## Two-site model of phosphorus uptake in a growing Si–Ge film

**Premises.** A model Si–Ge surface at 773 K consists of identical cells of area $a$, each with two sites A and B.

- Each site is empty or holds one phosphorus species. The sites do not interact and stay in adsorption equilibrium with phosphine at pressure $p$. With $x=Kp$, an occupied site has weight $x$ relative to an empty one.
- While B is empty, growth events occur at rate $k$, independent of $p$. Each adds a layer of thickness $d$ over the cell.
- If A is occupied during an event, its phosphorus is built in with probability $s$. Phosphorus enters the film in no other way.

**Solution.** The states (A, B) = (empty, empty), (P, empty), (empty, P), (P, P) have weights $1,x,x,x^2$, with sum $(1+x)^2$. Hence

$$\theta=\frac{x}{1+x},\qquad P(\text{B empty})=\frac{1}{1+x}=1-\theta,\qquad P(\text{A occupied, B empty})=\frac{x}{(1+x)^2}.$$

Growth rate $G$, phosphorus concentration $C$ and incorporated flux $J$ (atoms per area and time) are

$$G=kd\,(1-\theta),\qquad C=\frac{s}{ad}\,\theta,\qquad J=CG=\frac{sk}{a}\,\frac{x}{(1+x)^2}.$$

The derivative

$$\frac{dJ}{dx}=\frac{sk}{a}\,\frac{1-x}{(1+x)^3}$$

changes from positive to negative at $x=1$. The flux therefore peaks at

$$\theta=\tfrac12,\qquad p_{\rm opt}=\frac1K,\qquad J_{\max}=\frac{sk}{4a}.$$

The concentration has no peak, since $dC/dx=(s/ad)/(1+x)^2>0$.

**Reduced $K$.** Let a reference surface have the assumed constant $K_{\rm ref}$ = 2 Pa⁻¹. On the Si–Ge surface the adsorption energy is smaller by an assumed $\Delta$ = 0.1 eV, with the same prefactor:

$$K=K_{\rm ref}\,e^{-\Delta/k_BT}.$$

This gives $K$ = 0.446 Pa⁻¹. The optimum pressure moves from 0.500 Pa to 2.24 Pa. At fixed $s$, $k$ and $a$, $J_{\max}$ is unchanged because it does not contain $K$.

**Numbers.** Assumed parameters: $a$ = 0.3 nm², $d$ = 0.14 nm, $k$ = 1 s⁻¹, $s$ = 0.01.

| $p/p_{\rm opt}$ | $p$ (Pa) | $\theta$ | $C$ (cm⁻³) | $G$ (nm/s) | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 1/2 | 1.12 | 0.333 | 7.94 × 10¹⁹ | 0.0933 | 7.41 × 10¹¹ |
| 1 | 2.24 | 0.500 | 1.19 × 10²⁰ | 0.0700 | 8.33 × 10¹¹ |
| 2 | 4.49 | 0.667 | 1.59 × 10²⁰ | 0.0467 | 7.41 × 10¹¹ |

From the first row to the last, $C$ rises and $G$ falls. The outer fluxes are equal because $x/(1+x)^2$ is unchanged under $x\to1/x$.

The flux peaks at the pressure where the rising curve of the concentration crosses the falling curve of the growth rate. Plotted against $p$ are $C$ in units of its saturation value $s/(ad)$, $G$ in units of $kd$ and $J$ in units of $J_{\max}$, for the Si–Ge surface at 773 K with $K$ = 0.446 Pa⁻¹. On the logarithmic pressure axis the flux falls off symmetrically on both sides of $p_{\rm opt}$, at low pressure for lack of phosphorus in the film and at high pressure for lack of growth.

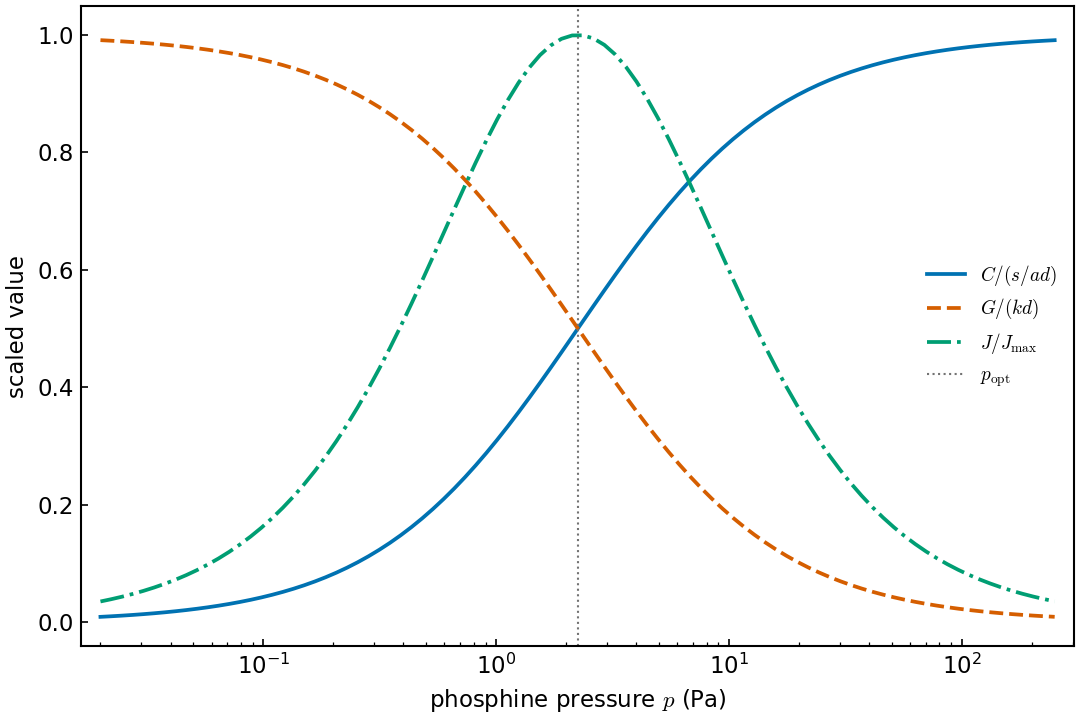

**General statement.** Let $C=C_1\theta$ and $G=G_0(1-\theta)^n$, with $n>0$ and $C_1$, $G_0$ independent of $p$. Then

$$\frac{dJ}{d\theta}=C_1G_0(1-\theta)^{n-1}\,[1-(n+1)\theta],$$

which changes from positive to negative at

$$\theta_{\rm opt}=\frac{1}{n+1},\qquad Kp_{\rm opt}=\frac{\theta_{\rm opt}}{1-\theta_{\rm opt}}=\frac1n,\qquad J_{\max}=C_1G_0\,\frac{n^n}{(n+1)^{n+1}}.$$

**Comparison.** The two-site cell is the case $n=1$, $C_1=s/(ad)$, $G_0=kd$. The general formulas then return $\theta=1/2$, $Kp=1$ and $J_{\max}=sk/(4a)$, as found above.

If growth needs two empty sites besides A, the cell has three sites and $J\propto x/(1+x)^3$. This peaks at $x=1/2$, in agreement with $n=2$. For the same $K$ the optimum pressure is then 1.12 Pa, half the two-site value.